\section*{Levelling delay and the focus residual over polished topography}

\textbf{Statement.} A scanner sets its focal height to the mean wafer height over the slit length \(S\), measured along the scan direction \(x\). For topography \(A\cos kx\) with \(A,k>0\), the peak focus error at the slit centre is
\begin{equation}
R_0=A\,|1-s|,\qquad s=\frac{\sin(kS/2)}{kS/2}.
\end{equation}
This assumes that the mean is applied without delay. If it is applied a time \(\tau\) late at scan speed \(v\), the focal height lags by \(d=v\tau\), and for \(s\neq1\) the first correction is
\begin{equation}
\Delta R=\frac{A\,s\,(kd)^2}{2|1-s|}.
\end{equation}
For topographic wavelengths \(\Lambda=2\pi/k>S\), one has \(0<s<1\), so the delay increases the error.

\textbf{Premises.} Focus error is surface height minus focal height. The sensor reads the top surface of the dielectric, and the resist has uniform thickness, so its constant offset is set to zero. The slit centre moves towards \(+x\).

\textbf{Where the assumption enters.} With the slit centre at \(x\), the height applied is the mean taken around \(x-d\):
\begin{equation}
\frac1S\int_{-S/2}^{S/2}A\cos[k(x-d+u)]\,du=A\,s\cos[k(x-d)].
\end{equation}
Setting \(d=0\) makes the focus error \(A(1-s)\cos kx\), whose peak is \(R_0\).

\textbf{Proof of the correction.} For \(d\neq0\) the focus error is
\begin{equation}
e(x)=A\cos kx-A\,s\cos[k(x-d)].
\end{equation}
Its cosine and sine coefficients are \(A(1-s\cos kd)\) and \(-A\,s\sin kd\). The sum of their squares gives the peak error
\begin{equation}
R=A\sqrt{(1-s)^2+4s\sin^2(kd/2)}.
\end{equation}
For small \(kd\), \(4\sin^2(kd/2)=(kd)^2+O((kd)^4)\). Expanding the square root about \((1-s)^2\) gives \(R=R_0+\Delta R+O(d^4)\) at fixed \(k\).

\textbf{Long wavelengths.} As \(kS\to0\), \(1-s\to(kS)^2/24\), hence
\begin{equation}
R_0\to\frac{A(kS)^2}{24},\qquad \Delta R\to\frac{12A\,d^2}{S^2}.
\end{equation}
The second limit takes \(d\to0\) before \(k\to0\). At fixed \(d>0\), the full expression instead gives \(R\to A\,k\,d\). This is linear in \(k\), so the delay then dominates the quadratic residual.

\textbf{Size for i-line exposure over thick redistribution dielectric.} Take a model system with assumed values \(A=1000\)~nm, \(\Lambda=20\)~mm, \(S=8\)~mm, \(v=400\)~mm/s and \(\tau=1\)~ms. The lag is \(d=0.400\)~mm, and \(s=0.757\). Then
\begin{equation}
R_0=243\ \mathrm{nm},\qquad \Delta R=24.6\ \mathrm{nm}.
\end{equation}
The correction is 10.1\% of \(R_0\). The full expression gives an increase of 23.4~nm.

The full peak error \(R\) is compared with the undelayed residual \(R_0\) and the first-order sum \(R_0+\Delta R\) as \(\Lambda\) varies, with \(A=1000\)~nm, \(S=8\)~mm and \(d=0.400\)~mm held fixed. The three nearly coincide at the shortest wavelengths shown. At long wavelengths \(R\) lies far above \(R_0\), while the first-order sum levels off near 30~nm and overestimates the error.

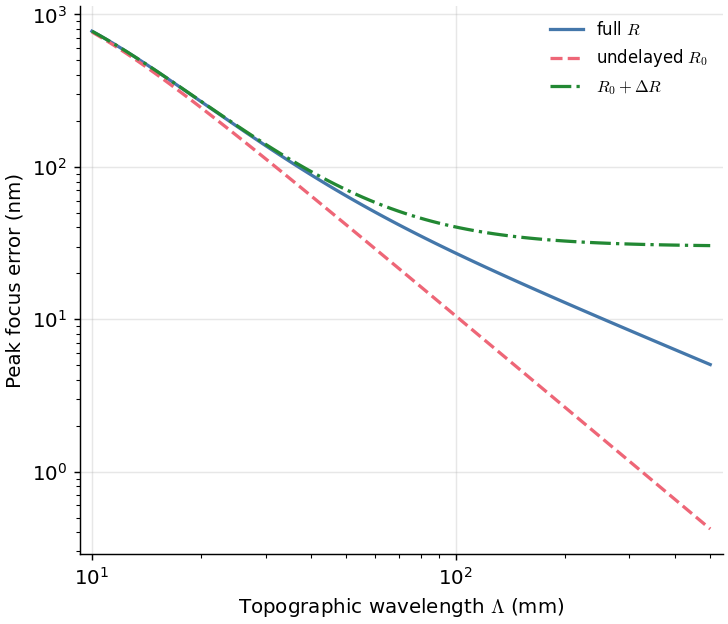

To compare this with a focus allowance, let the optical path difference between marginal and axial rays in air be at most a quarter wavelength. A focus error \(\delta\) produces the path difference \(\delta(1-\sqrt{1-\mathrm{NA}^2})\), where NA is the numerical aperture. The allowance on either side of focus is therefore
\begin{equation}
\delta_{\max}=\frac{\lambda}{4\left(1-\sqrt{1-\mathrm{NA}^2}\right)}.
\end{equation}
For an assumed exposure wavelength \(\lambda=365\)~nm and an assumed \(\mathrm{NA}=0.3\), \(\delta_{\max}=1980\)~nm. The undelayed residual uses 12.3\% of this allowance, and the first delay correction adds 1.2\%.